# The tree-graph bound and triviality above four dimensions

## Model and statement

Spins $\sigma_x=\pm1$ occupy a finite set $\Lambda\subset\mathbb Z^d$, $d\ge2$, with free boundaries, zero field and weight $\exp(\beta\sum_b\sigma_b)$. Here $b=uv$ runs over nearest-neighbour bonds, $\sigma_b=\sigma_u\sigma_v$, and $\beta>0$ is the coupling in units of $k_BT$. Write $\sigma_A=\prod_{x\in A}\sigma_x$, $\langle f;f'\rangle=\langle ff'\rangle-\langle f\rangle\langle f'\rangle$, $G(x,y)=\langle\sigma_x\sigma_y\rangle$, $G_{ij}=G(x_i,x_j)$ and

$$U_4=\langle\sigma_{x_1}\sigma_{x_2}\sigma_{x_3}\sigma_{x_4}\rangle-G_{12}G_{34}-G_{13}G_{24}-G_{14}G_{23}.$$

In the limit $\Lambda\uparrow\mathbb Z^d$, define the susceptibility, the correlation length in lattice spacings, the renormalised coupling and the bubble sum:

$$\chi=\sum_xG(0,x),\qquad \xi^2=\frac1{2d\chi}\sum_x|x|^2G(0,x),$$

$$g=\frac{\big|\sum_{x_2,x_3,x_4}U_4(0,x_2,x_3,x_4)\big|}{\chi^2\xi^d},\qquad B(r)=\sum_yG(0,y)G(y,r).$$

The critical coupling $\beta_c$, which is positive and finite, is the supremum of the $\beta$ with $\chi<\infty$. We take $\beta<\beta_c$ and write $B_c(r)$ for the limit of $B(r)$ as $\beta\uparrow\beta_c$.

We prove the **tree-graph bound**

$$0\le-U_4\le c\sum_y\prod_{i=1}^4G(x_i,y)\tag{1}$$

and two consequences for $d>4$. First, $g\to0$ as $\beta\uparrow\beta_c$, which is the meaning of triviality here. Second, $\chi$ lies between two positive multiples of $(\beta_c-\beta)^{-1}$ near $\beta_c$, so its exponent is $\gamma=1$. Random currents give $c=2$, and a walk expansion gives $c=3$. The constant 2 cannot be lowered: four coincident points have $U_4=-2$, while the sum in (1) tends to 1 as $\beta\to0$.

Three theorems on this ferromagnet are used.

- **Griffiths' inequalities:** $\langle\sigma_A\rangle\ge0$ and $\langle\sigma_A;\sigma_{A'}\rangle\ge0$. Correlations therefore increase with $\beta$ and with the addition of bonds, and converge as $\Lambda\uparrow\mathbb Z^d$.
- **The Simon–Lieb theorem:** $G$ decays exponentially for $\beta<\beta_c$, and $\chi\to\infty$ as $\beta\uparrow\beta_c$.
- **The infrared bound**, which rests on reflection positivity: for $\beta<\beta_c$ the transform $\hat G(k)=\sum_xG(0,x)e^{ik\cdot x}$ obeys

$$0\le\hat G(k)\le M(k)=\frac1{a[1-D(k)]},\qquad D(k)=\frac1d\sum_{j=1}^d\cos k_j,\qquad a=2d\beta.\tag{2}$$

Let $\int_k$ denote the average over $[-\pi,\pi]^d$. Parseval's identity and (2) give

$$B(0)\le\frac{W_d}{a^2},\qquad W_d=\int_k\frac1{(1-D)^2}=d^2\int_0^\infty s\,[e^{-s}I_0(s)]^d\,ds.\tag{3}$$

The last form, with the modified Bessel function $I_0$, follows from $\lambda^{-2}=\int_0^\infty se^{-\lambda s}ds$ at $\lambda=d(1-D)$. Its integrand behaves as $(2\pi)^{-d/2}s^{1-d/2}$ at large $s$, so $B_c(0)$ is finite for $d>4$.

## What a tree bound implies

**The coupling.** Summing (1) over $x_2,x_3,x_4$ and then $y$ gives $c\chi^4$, so $g\le c\chi^2/\xi^d$. To compare $\chi$ with $\xi$, let $e$ be a unit lattice vector, $k=qe$ and $\varepsilon=2(1-\cos q)\in(0,4]$. For integer $n$ we have $1-\cos nq\le n^2(1-\cos q)$, and hence

$$\chi(1-\varepsilon\xi^2)\le\hat G(k)\le\frac1{\beta\varepsilon}.$$

If $\xi^2<1/8$, the choice $\varepsilon=4$ gives $\chi<1/(2\beta)$, which is false near $\beta_c$. For $\xi^2\ge1/8$ the choice $\varepsilon=1/(2\xi^2)$ gives

$$\chi\le\frac{4\xi^2}{\beta},\qquad g\le\frac{c\chi^2}{\xi^d}\le\frac{16c}{\beta^2}\,\xi^{4-d}.\tag{4}$$

The first inequality forces $\xi\to\infty$ as $\beta\uparrow\beta_c$. The second then gives $g\to0$ for $d>4$.

**The susceptibility.** Define

$$\Phi(r)=\sum_{x,u}\langle\sigma_0\sigma_x;\sigma_u\sigma_{u+r}\rangle=2\chi^2+\sum_{x,u}U_4(0,x,u,u+r).$$

Inserting (1) yields

$$\chi^2[2-cB(r)]\le\Phi(r)\le2\chi^2.\tag{5}$$

There are $d$ bonds per site, so $\chi'=d\chi/d\beta$ equals $d\,\Phi(e)$. Differentiation term by term is allowed because $U_4\le0$ bounds the terms by summable products of $G$. Thus $\chi'\le2d\chi^2$. Suppose that also $\chi'\ge\kappa\chi^2$ near $\beta_c$, with a constant $\kappa>0$. Integrating $(1/\chi)'=-\chi'/\chi^2$ up to $\beta_c$, where $1/\chi$ vanishes, gives

$$\frac1{2d(\beta_c-\beta)}\le\chi\le\frac1{\kappa(\beta_c-\beta)}.\tag{6}$$

Each derivation must therefore supply the bound (1) and a positive $\kappa$.

## First derivation: random currents

### Switching

A current $n$ assigns an integer $n_b\ge0$ to each bond and has weight $w(n)=\prod_b\beta^{n_b}/n_b!$. Its sources $\partial n$ are the sites where the incident $n_b$ have an odd sum. Expanding each $e^{\beta\sigma_b}$ and summing over spins gives

$$\langle\sigma_A\rangle=\frac{Z_A}{Z_\varnothing},\qquad Z_A=\sum_{\partial n=A}w(n).$$

A string such as $xy$ denotes the set of sites that occur in it an odd number of times, and $\triangle$ is the symmetric difference. For two currents put

$$[A,A';f]=Z_\varnothing^{-2}\sum_{\partial n=A,\ \partial m=A'}w(n)w(m)\,f,$$

where an event stands for its indicator. Write $x\leftrightarrow y$ if a path of bonds with $n_b+m_b>0$ joins $x$ to $y$. The classes of this relation are the clusters.

Let $n$ live on $\Lambda$ and $m$ on a subgraph $H$. The switching lemma states that

$$\sum_{\partial n=A,\ \partial m=xy}w(n)w(m)=\sum_{\partial n=A\triangle xy,\ \partial m=\varnothing}w(n)w(m)\,\mathbf 1[x\leftrightarrow y\text{ within }H].\tag{7}$$

To prove it, fix $N=n+m$ and draw $N_b$ parallel lines on each bond. Since $w(n)w(m)=w(N)\prod_b\binom{N_b}{m_b}$, each side counts subsets of the lines in $H$ with prescribed sources. If no path in $H$ joins $x$ to $y$, both sides vanish. Otherwise the symmetric difference with one fixed path maps the subsets with sources $xy$ bijectively onto those without sources.

For $H=\Lambda$, (7) gives

$$[xz,\varnothing;x\leftrightarrow y]=G(x,y)G(y,z).\tag{8}$$

### The four-point function

Let $X=x_1x_2x_3x_4$. By (7), $G_{12}G_{34}=[X,\varnothing;x_1\leftrightarrow x_2]$, and likewise for the other pairings. Each cluster contains an even number of the four points, so $x_1$ is joined to one of the others or to all three. The first case contributes $1-1=0$ to $U_4$ and the second $1-3=-2$:

$$U_4=-2[X,\varnothing;\text{all four joined}]\le0.$$

It follows that

$$T(x_1x_2|x_3x_4):=[X,\varnothing;x_1\leftrightarrow x_2,\ x_1\not\leftrightarrow x_3]=G_{12}G_{34}+\tfrac12U_4.\tag{9}$$

Now fix the cluster $C$ of $x_1$. Bonds leaving $C$ carry no current, so the sum factorises into parts inside and outside $C$. Outside, $n$ has sources $x_3x_4$. The sum over such currents is the sourceless sum times $G_{\Lambda\setminus C}(x_3,x_4)$, the correlation with the sites of $C$ removed, defined as zero if either point lies in $C$. Therefore

$$T(x_1x_2|x_3x_4)=[x_1x_2,\varnothing;G_{\Lambda\setminus C}(x_3,x_4)].\tag{10}$$

### Removing a set of sites

For any fixed set $C$,

$$G(x,z)-G_{\Lambda\setminus C}(x,z)\le\sum_{y\in C}G(x,y)G(y,z).\tag{11}$$

If $x$ or $z$ lies in $C$, one term on the right already equals $G(x,z)$. Otherwise apply (7) with $H=\Lambda\setminus C$ and $A=\varnothing$. The left side of (11) becomes the normalised weight of the pairs with $\partial n=xz$, $\partial m=\varnothing$ in which $x$ is not joined to $z$ within $H$. Since $n$ joins $x$ to $z$, it must then join $x$ to $C$. This last event does not involve $m$, so $m$ may be replaced by a normalised sourceless current on all of $\Lambda$. The weight is then at most $\sum_{y\in C}[xz,\varnothing;x\leftrightarrow y]$, and (8) gives (11).

Combining (9), (10) and (11),

$$-U_4=2[x_1x_2,\varnothing;G_{34}-G_{\Lambda\setminus C}(x_3,x_4)]\le2\sum_y[x_1x_2,\varnothing;x_1\leftrightarrow y]\,G(x_3,y)G(y,x_4).$$

By (8) this is (1) with $c=2$. Equation (4) then gives $g\le32\beta^{-2}\xi^{4-d}$.

### A finite bubble gives $\gamma=1$

The lower bound in (5) is positive when $B(r)<1$. To carry it from a distant $r$ to $r=e$, we show that for a neighbour $v'$ of $v$

$$T(0u|vx)\le\coth\beta\;T(0u|v'x)+T(0v'|vx).\tag{12}$$

Split the left side according to whether $v'$ belongs to the cluster $C$ of $0$.

If it does not, Griffiths' inequalities give $G_{\Lambda\setminus C}(v',x)\ge\tanh\beta\;G_{\Lambda\setminus C}(v,x)$. By (10), this part is at most the first term of (12).

If it does, fix instead the cluster $C'$ of $v$ and apply (8) in $\Lambda\setminus C'$. This part equals

$$[vx,\varnothing;G_{\Lambda\setminus C'}(0,v')\,G_{\Lambda\setminus C'}(v',u)].$$

The last factor is at most 1, so (10) bounds this part by the second term of (12).

By (9), $\sum_{x,u}T(0u|vx)=\Phi(r)/2$ when $v=u+r$. Summing (12) with $v=u+Re$ and $v'=v-e$ gives $\Phi(Re)\le\coth\beta\,\Phi((R-1)e)+\Phi(e)$. By induction,

$$\Phi(Re)\le K_R(\beta)\,\Phi(e),\qquad K_R(\beta)=\sum_{j=0}^{R-1}\coth^j\beta.$$

If $B_c(0)<\infty$, then $B_c(r)$ is the convolution of two square-summable functions and tends to zero at large $r$. Choose $R$ with $B_c(Re)\le1/2$. Then (5) gives $\Phi(Re)\ge\chi^2$, so for $\beta\ge\beta_c/2$ we may take $\kappa=d/K_R(\beta_c/2)$. A finite bubble thus implies (6), and by (3) $\gamma=1$ for $d>4$.

## Second derivation: walks in the high-temperature expansion

### Extracting a walk

Put $t=\tanh\beta$, so that $e^{\beta\sigma_b}=(1+t\sigma_b)\cosh\beta$. For the model on a bond set $E$, the spin sum gives

$$\langle\sigma_A\rangle_E=\frac{Y_E(A)}{Y_E(\varnothing)},\qquad Y_E(A)=\sum_{F\subset E,\ \partial F=A}t^{|F|},$$

where $\partial F$ is the set of sites of odd degree in $F$. From now on $E$ is the set of all bonds of $\Lambda$.

Fix an ordering of the bonds. Given $F$, start at a site $x\in\partial F$. Inspect in order the bonds at the current site that have not yet been inspected, cross the first that belongs to $F$, and repeat. Stop when none is left. The resulting walk $\omega$ crosses no bond twice. It ends at another site $z\in\partial F$, because every bond of $F$ at its final site has been crossed. The set $\tilde\omega$ of inspected bonds is determined by $\omega$, and each of them has an end on $\omega$. Sums below run over the walks that this rule can produce.

The graphs that produce a given $\omega$ are its unions with arbitrary subsets of $E\setminus\tilde\omega$. Their contribution to $\langle\sigma_A\rangle_E$ is $\rho_E(\omega)\langle\sigma_A\sigma_x\sigma_z\rangle_{E\setminus\tilde\omega}$, where

$$\rho_E(\omega)=t^{|\omega|}\frac{Y_{E\setminus\tilde\omega}(\varnothing)}{Y_E(\varnothing)}=\frac{t^{|\omega|}}{\big\langle\prod_{b\in\tilde\omega}(1+t\sigma_b)\big\rangle_{E\setminus\tilde\omega}}.\tag{13}$$

In particular $G(x,z)=\sum_{\omega:x\to z}\rho_E(\omega)$.

For four distinct points the walk from $x_1$ ends at some $x_j$; call the other two points $x_k,x_l$. Subtracting the three products of two-point functions from the expansion of the four-point function gives

$$-U_4=\sum_{j=2}^4\ \sum_{\omega:x_1\to x_j}\rho_E(\omega)\big[G(x_k,x_l)-G_{E\setminus\tilde\omega}(x_k,x_l)\big].\tag{14}$$

Each bracket is non-negative by Griffiths' inequalities, so $U_4\le0$.

### Two estimates

*Walks through a site.* Interrupt the exploration on its first arrival at $y$, and call the walk so far $\zeta$. The factorisation leading to (13) holds for $\zeta$ too. Every graph with $\partial F=\{x,y\}$ produces such a walk, so $\sum_\zeta\rho_E(\zeta)=G(x,y)$. Hence

$$\sum_{\omega:x\to z,\ \omega\ni y}\rho_E(\omega)=\sum_\zeta\rho_E(\zeta)\,G_{E\setminus\tilde\zeta}(y,z)\le G(x,y)G(y,z).\tag{15}$$

*Walks avoiding another walk.* Fix $\omega$ and put $H=E\setminus\tilde\omega$. A walk $\omega'$ that shares no site with $\omega$ crosses no bond of $\tilde\omega$. It is therefore also a possible walk in $H$, with inspected set $\tilde\omega'\cap H$. Expand the product in the denominator of (13) for $\omega'$. Passing from $E$ to $H$ removes non-negative terms and does not increase the remaining correlations, so $\rho_E(\omega')\le\rho_H(\omega')$.

The walks from $x$ to $z$ that avoid $\omega$ thus contribute at most $G_H(x,z)$ to $G(x,z)$. Bounding the others by (15) gives

$$G(x,z)-G_{E\setminus\tilde\omega}(x,z)\le\sum_{y\in\omega}G(x,y)G(y,z).$$

Insert this in (14), exchange the sums over $\omega$ and $y$, and use (15) again:

$$-U_4\le\sum_{j=2}^4\sum_yG(x_1,y)G(y,x_j)G(x_k,y)G(y,x_l)=3\sum_y\prod_{i=1}^4G(x_i,y).$$

If two points coincide, say $x_1=x_2$, then $U_4=-2G_{13}G_{14}$, and the term $y=x_1$ suffices. This proves (1) with $c=3$, and (4) gives $g\le48\beta^{-2}\xi^{4-d}$.

### A small bubble gives $\gamma=1$

By (5), we may take $\kappa=d[2-3B_c(e)]$ provided that $B_c(e)<2/3$. We verify this for all $d\ge5$.

The denominator in (13) is at least 1, so $\rho_E(\omega)\le t^{|\omega|}$. There are at most $2d(2d-1)^{n-1}$ walks of $n$ steps. Hence $\chi$ is finite when $(2d-1)t<1$, and

$$a_c=2d\beta_c\ge d\ln\frac d{d-1}>1.\tag{16}$$

Cubic symmetry gives $B(e)=\int_kD\hat G^2$. From $M/a=(1-D)M^2$ follows the identity

$$M^2-\frac{\hat G}a-D\hat G^2=(M-\hat G)\Big[\frac1a+D(M+\hat G)\Big].$$

The bracket is positive for $D\ge0$. For $D<0$ it is at least $1/a+2DM=(1+D)/[a(1-D)]\ge0$. Integrating, with $\int_k\hat G=G(0,0)=1$, and letting $\beta\uparrow\beta_c$ gives

$$B_c(e)\le\frac{W_d-a_c}{a_c^2}.\tag{17}$$

The right side decreases with $a_c$ wherever it is non-negative, so a lower bound may replace $a_c$.

For $d=5$, (3) gives $W_5=$ 1.935 and (16) gives the lower bound 1.116 for $a_c$. The right side of (17) is then at most 0.658, which is below $2/3$.

In $d+1$ dimensions, $D$ is the mean of the $d+1$ averages formed by omitting one component of $k$. Since $(1-D)^{-2}$ is convex, Jensen's inequality gives $W_{d+1}\le W_d$. For $d\ge6$, (17) with $a_c>1$ therefore bounds $B_c(e)$ by $W_6-1=$ 0.514, again below $2/3$. Thus (6) holds and $\gamma=1$ for every $d\ge5$.

## Three and four dimensions

By (16), the interval $1/(2d)\le\beta<\beta_c$ is not empty. On it, for $\xi^2\ge1/8$, (4) with $c=2$ gives $g\le32(2d)^2\xi^{4-d}$:

| $d$ | bound at $\xi=$ 100 | bound at $\xi=$ 10000 | as $\xi\to\infty$ |
|---|---|---|---|
| 3 | 1.15 × 10⁵ | 1.15 × 10⁷ | diverges |
| 4 | 2048 | 2048 | stays constant |
| 5 | 32 | 0.320 | tends to zero |

In $d=3$ the bound places no restriction on the limit of $g$. In $d=4$ it is marginal: it proves that $g$ stays bounded, but not that $g$ vanishes. Vanishing would follow from $\chi/\xi^2\to0$, whereas (4) gives a constant upper bound on this ratio.

The bubble estimate changes at the same dimension. Cut off the last integral in (3) at $s=S$. For $d=3$ the result grows as $18(2\pi)^{-3/2}\sqrt S$, with coefficient 1.14. For $d=4$ it grows as $(4/\pi^2)\ln S$, with coefficient 0.405. In both cases $W_d$ is infinite, so neither derivation supplies $\kappa$. The left inequality of (6) still holds, and gives $\gamma\ge1$ if the exponent exists.

Three and four dimensions are compared with five and six in the plot of the cut-off integral $d^2\int_0^S s\,[e^{-s}I_0(s)]^d\,ds$ against $S$, on logarithmic axes. For $d=3$ and $d=4$ it keeps growing, as $\sqrt S$ and as $\ln S$. For $d=5$ and $d=6$ it levels off towards $W_5=$ 1.935 and $W_6=$ 1.514, the finite values on which both proofs of $\gamma=1$ rest.

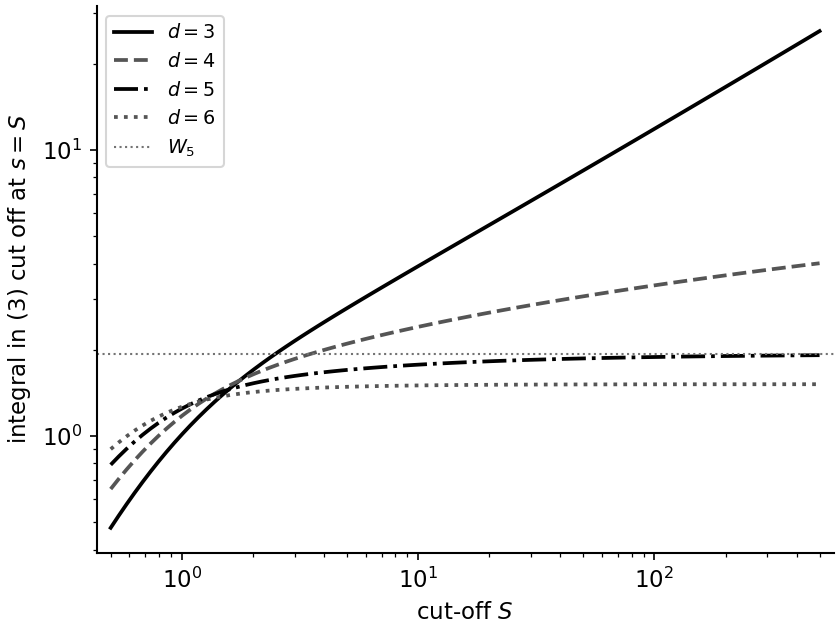

## What each route assumes

**Both routes** assume spins $\pm1$, ferromagnetic pair couplings and zero field. Their proofs of (1) use no geometry and hold on any finite graph. The passage to $g$ and $\chi$ adds translation invariance, cubic symmetry, the infinite-volume limit, the Simon–Lieb theorem and the infrared bound.

**The current route** uses two copies of the system and the switching identity (7). It reaches (1) without any correlation inequality and obtains the optimal constant 2. Griffiths' inequalities enter in (12). For $\gamma=1$ it needs $B_c(0)$ to be finite, whatever its size, and the infrared bound serves to establish this.

**The walk route** uses one copy and no switching. It relies on Griffiths' inequalities for the sign of (14), for the splitting (15) and for the comparison of walk weights. It estimates the three pairings separately and obtains the constant 3, which leaves the power $\xi^{4-d}$ unchanged. For $\gamma=1$ it needs the quantitative condition $B_c(e)<2/3$, which (16) and (17) establish for the nearest-neighbour lattice with $d\ge5$.